## Steady interface delamination of a through-silicon via on cooling and on heating

A via that is bonded to the wall of its hole, and that expands differently from the wafer, stores elastic energy when the temperature changes. A long crack that extends from the free mouth of the via, around the whole circumference of the interface, releases all of the local stored energy if its faces separate, and part of it if they stay pressed together. This section derives the energy released per unit crack area in both cases.

### Premises and conventions

We use cylindrical coordinates $(r,\theta,z)$, with $z$ measured into the wafer from the via mouth at $z=0$. Tensile stress is positive. The derivation rests on five premises.

1. **Geometry.** The via is a solid cylinder of radius $a$ and length $L$. The wafer around it is represented by a coaxial sleeve $a<r<b$ of the same length. The outer wall and both end faces are free of traction. The via occupies the fraction $f=a^2/b^2$ of the cross-section, with $0<f<1$.
2. **Materials.** Via and sleeve are isotropic and linearly elastic, and strains are small. They have the same Young's modulus $E$ and the same Poisson's ratio $\nu$, with $E>0$ and $-1<\nu<1/2$. Their linear expansion coefficients are $\alpha_v$ for the via and $\alpha_m$ for the sleeve, with $\alpha_v>\alpha_m$. All these constants are independent of temperature.
3. **Loading.** At a reference temperature the via fills the hole and both bodies are free of stress. The temperature is then changed uniformly by $\Delta T$ and held fixed while the crack advances quasi-statically. The deformation is axisymmetric and without twist.
4. **Crack.** The interface is debonded around its whole circumference for $0<z<c$ and bonded for $c<z<L$. The crack faces transmit neither shear nor tension, and they cannot interpenetrate.
5. **Long crack.** The lengths $c$ and $L-c$ are so large compared with $b$ that the disturbances caused by the mouth, the crack front and the far end do not overlap. In accordance with Saint-Venant's principle, we take these three zones to be separated by segments in which the stress does not depend on $z$.

An *isolated via* means the limit $f\to0$ at fixed $a$, taken after the long-crack limit of premise 5.

A uniform expansion $\alpha_m\Delta T$ of both bodies produces no stress, so we measure strains and displacements from that expanded state. The sleeve then has no thermal strain, and the via has the isotropic mismatch strain

$$
e=(\alpha_v-\alpha_m)\,\Delta T . \tag{1}
$$

By premise 2, heating gives $e>0$ and cooling gives $e<0$. Hooke's law reads

$$
\varepsilon_r=\frac{\sigma_r-\nu(\sigma_\theta+\sigma_z)}{E}+\chi e , \tag{2}
$$

with two further equations obtained by cyclic permutation of $r,\theta,z$. Here $\chi=1$ in the via and $\chi=0$ in the sleeve. Where the shear stresses vanish, the elastic energy per unit volume is

$$
\psi=\frac{\sigma_r^2+\sigma_\theta^2+\sigma_z^2-2\nu(\sigma_r\sigma_\theta+\sigma_\theta\sigma_z+\sigma_z\sigma_r)}{2E}. \tag{3}
$$

Let $u$ be the radial displacement. We define the interface pressure $p=-\sigma_r(a)$ and the gap $\delta=u(a^+)-u(a^-)$, where $a^+$ denotes the sleeve side and $a^-$ the via side. On the crack faces premise 4 requires

$$
\delta\ge0,\qquad p\ge0,\qquad p\,\delta=0 . \tag{4}
$$

The last condition states that separated faces carry no pressure. On the bonded part of the interface $\delta=0$, and $p$ may have either sign.

### Reduction to two uniform states

At fixed temperature, the part of the free energy that depends on the deformation is the total elastic energy $U$. No external work is done, because the outer surfaces are free of traction. The crack faces do no net work on each other either: they carry no shear, and the pressure vanishes wherever the gap is open. An advance $dc$ of the front creates the crack area $2\pi a\,dc$, so the energy release rate is

$$
G=-\frac{1}{2\pi a}\,\frac{dU}{dc}. \tag{5}
$$

By premise 5 the body consists of five parts: the mouth zone, a uniform debonded segment that we call the wake, the front zone, a uniform bonded segment, and the far-end zone. Let $W_w$ and $W_b$ be the elastic energies per unit length of the wake and of the bonded segment, each including via and sleeve. Let $\ell_1$ be the total length taken up by the disturbed zones behind the front, and $\ell_2$ the total length they take up ahead of it. Then

$$
U=U_{\rm zones}+W_w\,(c-\ell_1)+W_b\,(L-c-\ell_2), \tag{6}
$$

where $U_{\rm zones}$ is the energy of the three disturbed zones.

When the crack advances, the front zone moves with it and continues to join the same two uniform states, so its energy is unchanged. The two end zones also continue to border the same uniform states. The longer wake does change the axial position of the via relative to the sleeve in the mouth zone. That change is a rigid translation along a frictionless cylindrical wall, and it stores no energy. Hence $U_{\rm zones}$, $\ell_1$ and $\ell_2$ are independent of $c$, and Eqs. (5) and (6) give

$$
G=\frac{W_b-W_w}{2\pi a}. \tag{7}
$$

This value does not depend on the crack length, which is the meaning of *steady* delamination. In effect, an advance $dc$ replaces a bonded slice of thickness $dc$ by a slice of wake. The problem is reduced to finding the two uniform states.

### Stresses in a uniform segment

In a uniform segment the stresses do not depend on $z$. Axial equilibrium then reduces to $d(r\sigma_{rz})/dr=0$, so $r\sigma_{rz}$ is constant in each material. The constant is zero in the via because the stress is finite on the axis, and it is zero in the sleeve because the outer wall is free. Thus $\sigma_{rz}=0$ throughout the segment.

By Hooke's law the strains are also independent of $z$, and so is $u=r\varepsilon_\theta$. The vanishing of the shear strain, $\partial u/\partial z+\partial u_z/\partial r=0$, then shows that the axial displacement $u_z$ does not depend on $r$ within either material. The axial strain $\varepsilon_z=\partial u_z/\partial z$ is therefore a constant in the via and a constant in the sleeve. The two constants need not be equal in the wake.

With $\varepsilon_r=du/dr$ and $\varepsilon_\theta=u/r$, the inverse of Eq. (2) is

$$
\sigma_i=\lambda\left(\frac{du}{dr}+\frac{u}{r}+\varepsilon_z\right)+2\mu\,\varepsilon_i-(3\lambda+2\mu)\chi e ,\qquad i=r,\theta,z,
$$

where $\lambda=E\nu/[(1+\nu)(1-2\nu)]$ and $\mu=E/[2(1+\nu)]$ are the Lamé constants. We insert this in the equation of radial equilibrium. The terms in $\varepsilon_z$ and $e$ drop out, since they are constant within each material, and we obtain

$$
\frac{d\sigma_r}{dr}+\frac{\sigma_r-\sigma_\theta}{r}
=(\lambda+2\mu)\,\frac{d}{dr}\left[\frac1r\frac{d(ru)}{dr}\right]=0 . \tag{8}
$$

Two integrations give $u=Ar+B/r$. The dilatation $du/dr+u/r+\varepsilon_z$ is then uniform, so $\sigma_z$ is uniform in each material. The transverse stresses take the form $\sigma_r=A'-B'/r^2$ and $\sigma_\theta=A'+B'/r^2$, with $B'=EB/(1+\nu)$ and $A'$ another constant.

In the via, a finite displacement on the axis requires $B=0$. Writing $q$ for the axial compressive stress in the via, we have

$$
\sigma_r=\sigma_\theta=-p,\qquad \sigma_z=-q\qquad (r<a). \tag{9}
$$

In the sleeve, the conditions $\sigma_r(a)=-p$ and $\sigma_r(b)=0$ give $B'=A'b^2$ and $A'=pa^2/(b^2-a^2)$. The axial stress follows from the balance of forces on the part of the body between the mouth and a given cross-section. That part carries no external load, so the net axial force on the section is zero, and $\pi(b^2-a^2)\sigma_z=\pi a^2q$. With the abbreviation $k=a^2/(b^2-a^2)=f/(1-f)$,

$$
\sigma_r=kp\left(1-\frac{b^2}{r^2}\right),\quad
\sigma_\theta=kp\left(1+\frac{b^2}{r^2}\right),\quad
\sigma_z=kq\qquad(a<r<b). \tag{10}
$$

Every uniform state is thus specified by the two numbers $p$ and $q$.

### The gap and the axial strain difference

The interface conditions that fix $p$ and $q$ involve displacements, so we next need the strains. Equations (2) and (9) give for the via

$$
\varepsilon_\theta^{v}=e-\frac{(1-\nu)p-\nu q}{E},\qquad
\varepsilon_z^{v}=e-\frac{q-2\nu p}{E}. \tag{11}
$$

At the inner wall of the sleeve, Eq. (10) gives $\sigma_r=-p$ and $\sigma_\theta=(1+2k)p$, because $kb^2/a^2=1+k$. The sum $\sigma_r+\sigma_\theta$ equals $2kp$ at every radius. Hence

$$
\varepsilon_\theta^{m}(a)=\frac{(1+2k+\nu)p-\nu kq}{E},\qquad
\varepsilon_z^{m}=\frac{k\,(q-2\nu p)}{E}. \tag{12}
$$

The gap is $\delta=a[\varepsilon_\theta^m(a)-\varepsilon_\theta^v]$. We also define the axial strain difference $\eta=\varepsilon_z^v-\varepsilon_z^m$, which is the rate at which the slip between the crack faces changes with $z$. On subtracting Eqs. (11) and (12), we find that the stress terms in both differences contain the factor $(1+k)/E$. Since $1+k=1/(1-f)$, it is convenient to write

$$
E_f=(1-f)\,E ,
$$

and the two differences become

$$
\frac{\delta}{a}=\frac{2p-\nu q}{E_f}-e,\qquad
\eta=e-\frac{q-2\nu p}{E_f}. \tag{13}
$$

### The energy per unit length

Substituting Eq. (9) in Eq. (3) gives a uniform energy density in the via,

$$
\psi_v=\frac{Q}{2E},\qquad Q=2(1-\nu)p^2+q^2-4\nu pq .
$$

In the sleeve, Eq. (10) gives $\sigma_r^2+\sigma_\theta^2=2k^2p^2(1+b^4/r^4)$ and $\sigma_r\sigma_\theta=k^2p^2(1-b^4/r^4)$, together with $\sigma_z(\sigma_r+\sigma_\theta)=2k^2pq$. The energy density there is

$$
\psi_m=\frac{k^2}{2E}\left[Q+2(1+\nu)\,p^2\,\frac{b^4}{r^4}\right].
$$

The two integrals needed over the cross-section of the sleeve are

$$
\int_a^b2\pi r\,dr=\frac{\pi a^2}{k},\qquad
\int_a^b\frac{b^4}{r^4}\,2\pi r\,dr=\pi b^4\left(\frac1{a^2}-\frac1{b^2}\right)=\frac{\pi a^2(1+k)}{k^2}.
$$

Adding the contributions of via and sleeve, we obtain

$$
W=\frac{\pi a^2}{2E}\left[Q+kQ+2(1+k)(1+\nu)p^2\right]
=\frac{\pi a^2}{2E_f}\left(4p^2+q^2-4\nu pq\right). \tag{14}
$$

Completing the square in $p$ gives the equivalent form

$$
W=\frac{\pi a^2}{2E_f}\left[(2p-\nu q)^2+(1-\nu^2)\,q^2\right]. \tag{15}
$$

By Eq. (13), the first term in the bracket is fixed by the gap and the mismatch, since $2p-\nu q=E_f(e+\delta/a)$. The second term is fixed by the axial stress in the via. Both terms are non-negative.

### The bonded state ahead of the front

Where the interface is intact, both components of displacement are continuous across it, so $\delta=0$ and $\eta=0$. Equation (13) becomes

$$
2p-\nu q=E_fe,\qquad q-2\nu p=E_fe .
$$

Multiplying the first equation by $\nu$ and adding the second gives $(1-\nu^2)q=(1+\nu)E_fe$. The solution is

$$
q_b=\frac{E_fe}{1-\nu},\qquad p_b=\frac{E_fe}{2(1-\nu)} . \tag{16}
$$

On heating, the via is compressed both axially and radially. On cooling, it is in tension in both directions, and the bond carries a tensile normal stress. Inserting Eq. (16) in Eq. (15), we find

$$
W_b=\frac{\pi a^2E_fe^2}{2}\left[1+\frac{1+\nu}{1-\nu}\right]=\frac{\pi a^2E_fe^2}{1-\nu}. \tag{17}
$$

This energy is even in $e$. Any difference between cooling and heating at equal $|e|$ must therefore come from the wake.

### The wake behind the front

Consider the piece of the via between the mouth and a cross-section in the wake. Its end face is free. Its cylindrical surface carries no shear, and a pressure on that surface has no axial component. The balance of axial forces on the piece therefore requires

$$
q=0 \tag{18}
$$

for either sign of $e$. The first of Eqs. (13) reduces to

$$
\frac{\delta}{a}=\frac{2p}{E_f}-e , \tag{19}
$$

which must be solved together with the contact conditions (4).

**Cooling.** For $e<0$, the condition $p\ge0$ makes the right side of Eq. (19) positive. The gap is open, and $p\,\delta=0$ then requires $p=0$. The state of the wake is

$$
p=0,\qquad \delta=a|e|,\qquad \eta=e,\qquad W_w=0 . \tag{20}
$$

The via has contracted freely away from the wall, and both bodies are free of stress.

**Heating.** For $e>0$, the condition $\delta\ge0$ in Eq. (19) requires $p\ge E_fe/2>0$. The faces are in contact, and $p\,\delta=0$ then requires $\delta=0$. Equation (19) fixes the pressure, and Eqs. (13) and (15) give the rest:

$$
p_w=\frac{E_fe}{2},\qquad \delta=0,\qquad \eta_w=(1+\nu)e,\qquad W_w=\frac{\pi a^2E_fe^2}{2}. \tag{21}
$$

The via slides axially but remains confined radially. Comparison with Eq. (16) shows that debonding multiplies the interface pressure by $1-\nu$. The axial strain difference consists of the mismatch $e$ and a Poisson contribution $\nu e$ caused by the remaining pressure. Because $\eta_w>0$, the axial displacement of the via relative to the sleeve increases with $z$, so that sections of the via nearer the mouth are displaced further outward.

For each sign of $e$, Eqs. (4) and (19) have one solution. The opening of the wake on cooling and its closure on heating are thus consequences of the premises.

### The energy release rates

For cooling we insert Eqs. (17) and (20) in Eq. (7):

$$
G_{\rm cool}=\frac{1}{2\pi a}\,\frac{\pi a^2E_fe^2}{1-\nu}=(1-f)\,\frac{aEe^2}{2(1-\nu)} . \tag{22}
$$

For heating we use Eq. (21) for the wake:

$$
G_{\rm heat}=\frac{aE_fe^2}{2}\left[\frac{1}{1-\nu}-\frac12\right]=(1-f)\,\frac{aEe^2(1+\nu)}{4(1-\nu)} . \tag{23}
$$

For an isolated via, $f\to0$, these become

$$
\boxed{\;G_{\rm cool}=\frac{aEe^2}{2(1-\nu)},\qquad G_{\rm heat}=\frac{aEe^2(1+\nu)}{4(1-\nu)}\;} \tag{24}
$$

and at equal $|e|$ their ratio is

$$
\boxed{\;\frac{G_{\rm heat}}{G_{\rm cool}}=\frac{1+\nu}{2}\;} \tag{25}
$$

These results hold under premises 1 to 5: equal isotropic elastic constants, linear elasticity, a uniform temperature, and a long axisymmetric crack with frictionless faces that starts at a free via mouth.

The factor $1-f$ is common to Eqs. (22) and (23), so the ratio (25) holds for every sleeve radius. It is also independent of $a$ and $E$. For $-1<\nu<1/2$ it lies between $0$ and $3/4$, so heating gives the smaller driving force. The remaining fraction of the bonded energy, $W_w/W_b=(1-\nu)/2$, stays stored in the closed wake.

### The origin of the two contributions

The same results follow from the work recovered when a bonded slice is unloaded gradually. Differentiating Eq. (14) gives

$$
dW=\frac{\pi a^2}{E_f}\left[(4p-2\nu q)\,dp+(q-2\nu p)\,dq\right].
$$

At fixed $e$, Eq. (13) gives $d\delta=a(2\,dp-\nu\,dq)/E_f$ and $d\eta=-(dq-2\nu\,dp)/E_f$. The change in energy can therefore be written as

$$
dW=2\pi a\,p\,d\delta-\pi a^2q\,d\eta . \tag{26}
$$

The first term is the work of the interface pressure on the gap. The second is the work of the equal and opposite axial forces in via and sleeve on their relative extension. We unload the slice in two stages.

In the first stage the gap is held at zero while $q$ is reduced from $q_b$ to zero. By Eq. (13), $\eta$ changes linearly with $q$, from $0$ to $(1+\nu)e$, and the pressure ends at $E_fe/2$. The energy recovered per unit interface area is

$$
G_{\rm axial}=\frac{1}{2\pi a}\cdot\frac12\,\pi a^2q_b\,(1+\nu)e=\frac{aE_fe^2(1+\nu)}{4(1-\nu)} . \tag{27}
$$

On heating, the pressure left after this stage is compressive. The crack faces can sustain it, the slice has reached the state (21), and $G_{\rm heat}=G_{\rm axial}$.

On cooling, the pressure left is negative, and the crack faces cannot sustain it. In a second stage it is brought to zero at $q=0$, while the gap grows linearly from $0$ to $a|e|$. The additional energy recovered per unit area is

$$
G_{\rm radial}=\frac12\cdot\frac{E_f|e|}{2}\cdot a|e|=\frac{aE_fe^2}{4}. \tag{28}
$$

The sum of Eqs. (27) and (28) is $aE_fe^2/[2(1-\nu)]$, in agreement with Eq. (22). Along this unloading path, and at equal $|e|$, cooling and heating thus release the same energy in the first stage, and cooling releases the further amount (28) in the second.

### Condition for steady growth

Let $\Gamma$ be the energy needed to debond unit area of the interface, and let us assign it the same constant value for both signs of $e$. By Griffith's criterion, a long crack can advance when $G\ge\Gamma$. For an isolated via, Eqs. (1) and (24) give the threshold temperature changes

$$
|\Delta T|_{\rm cool}=\frac{1}{\alpha_v-\alpha_m}\sqrt{\frac{2(1-\nu)\Gamma}{aE}},\qquad
\Delta T_{\rm heat}=\sqrt{\frac{2}{1+\nu}}\;|\Delta T|_{\rm cool}. \tag{29}
$$

Both thresholds scale as $a^{-1/2}$, because the stored energy per unit length grows as $a^2$ while the interface area per unit length grows as $a$.

### Numerical illustration: a heated copper via

Take an isolated copper via of diameter 10 µm, so that $a=$ 5.0 µm, heated by 375 K from its stress-free state.

The compiled room-temperature elastic constants of copper, listed by Blaschke, are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. To obtain the isotropic constants of premise 2, we model the via as an aggregate of randomly oriented cubic grains and adopt the Hill average. The bulk modulus $\kappa$ and the Voigt and Reuss shear moduli of such an aggregate are

$$
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad
\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\mu_R=\frac{5(C_{11}-C_{12})\,C_{44}}{4C_{44}+3(C_{11}-C_{12})}.
$$

They have the values $\kappa=$ 137 GPa, $\mu_V=$ 54.8 GPa and $\mu_R=$ 40.1 GPa. The Hill shear modulus is the mean $\mu=(\mu_V+\mu_R)/2=$ 47.5 GPa. The isotropic relations

$$
E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}
$$

then give $E=$ 128 GPa and $\nu=$ 0.345.

For $\alpha_v$ we use the compiled value for copper at room temperature, 16.5 ppm/K (Kaye and Laby). The wafer is represented by a model solid with the same $E$ and $\nu$ and an assumed expansion coefficient $\alpha_m=$ 3 ppm/K. By premise 2, all constants keep these values and both bodies remain elastic over the whole temperature interval. The results below are those of this model.

Equation (1) gives the mismatch strain $e=$ 0.506 %. With $E_f=E$, Eqs. (16), (17) and (21) give the two uniform states:

| Quantity | Bonded segment | Closed wake |
|---|---|---|
| Interface pressure $p$ (MPa) | 493 | 323 |
| Axial compression $q$ (MPa) | 986 | 0 |
| Axial strain difference $\eta$ (%) | 0 | 0.681 |
| Energy per unit length $W$ (J/m) | 3.92 × 10⁻⁴ | 1.29 × 10⁻⁴ |

Dividing the difference of the two energies by the circumference of 31.4 µm, as Eq. (7) prescribes, gives $G_{\rm heat}=$ 8.39 J/m², which is the value of Eq. (24).

If the same via is instead free of stress at the upper temperature and is cooled through the same interval, the wake opens by 25.3 nm and $G_{\rm cool}=$ 12.5 J/m². The ratio of the two rates is $(1+\nu)/2=$ 0.672. Their difference, 4.09 J/m², is the second-stage contribution (28), which remains stored in the heated via and its sleeve.

For an assumed debonding energy $\Gamma=$ 10 J/m², Eq. (29) gives thresholds of 336 K on cooling and 409 K on heating. The interval of 375 K lies between them. In this model a long interface crack therefore advances when the via is cooled through that interval, and it does not advance when the via is heated through it.

Griffith's criterion $G\ge\Gamma$, which led to Eq. (29), is shown in the plot of the two rates of Eq. (24) against $|\Delta T|$ for this isolated via, with $a=$ 5.0 µm, $E=$ 128 GPa and $\nu=$ 0.345. Both rates grow as the square of the temperature change, and the heating curve stays at the fraction 0.672 of the cooling curve. They reach $\Gamma=$ 10 J/m² at 336 K on cooling and at 409 K on heating, so between these thresholds only cooling advances a long crack.

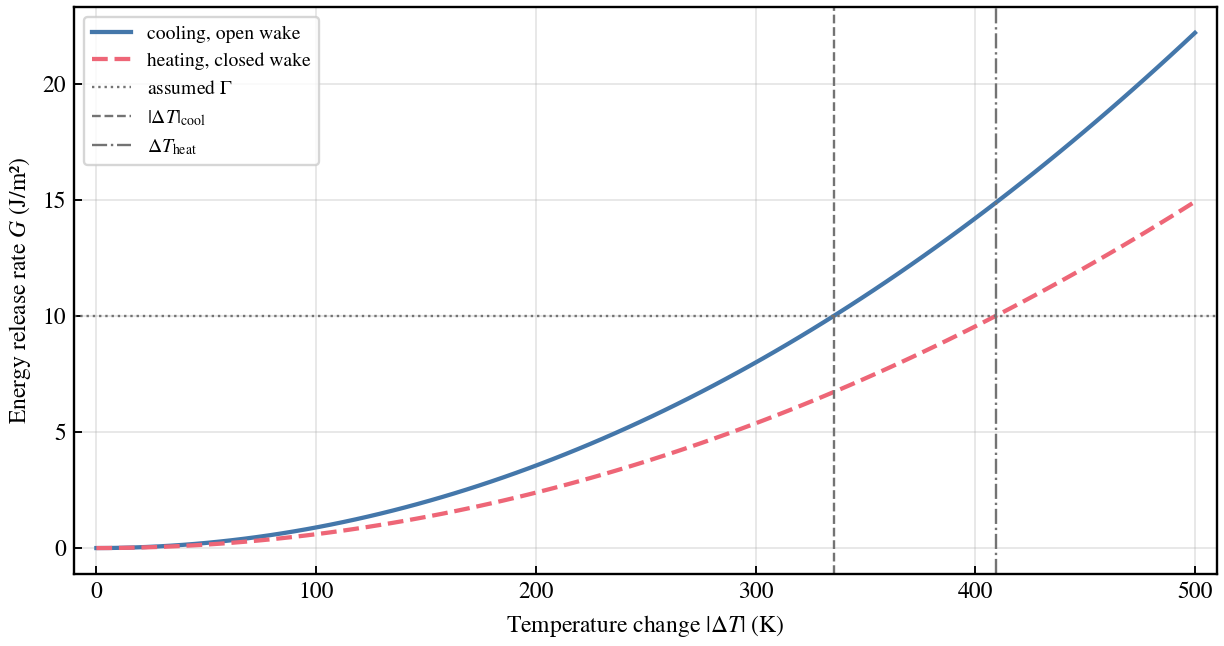

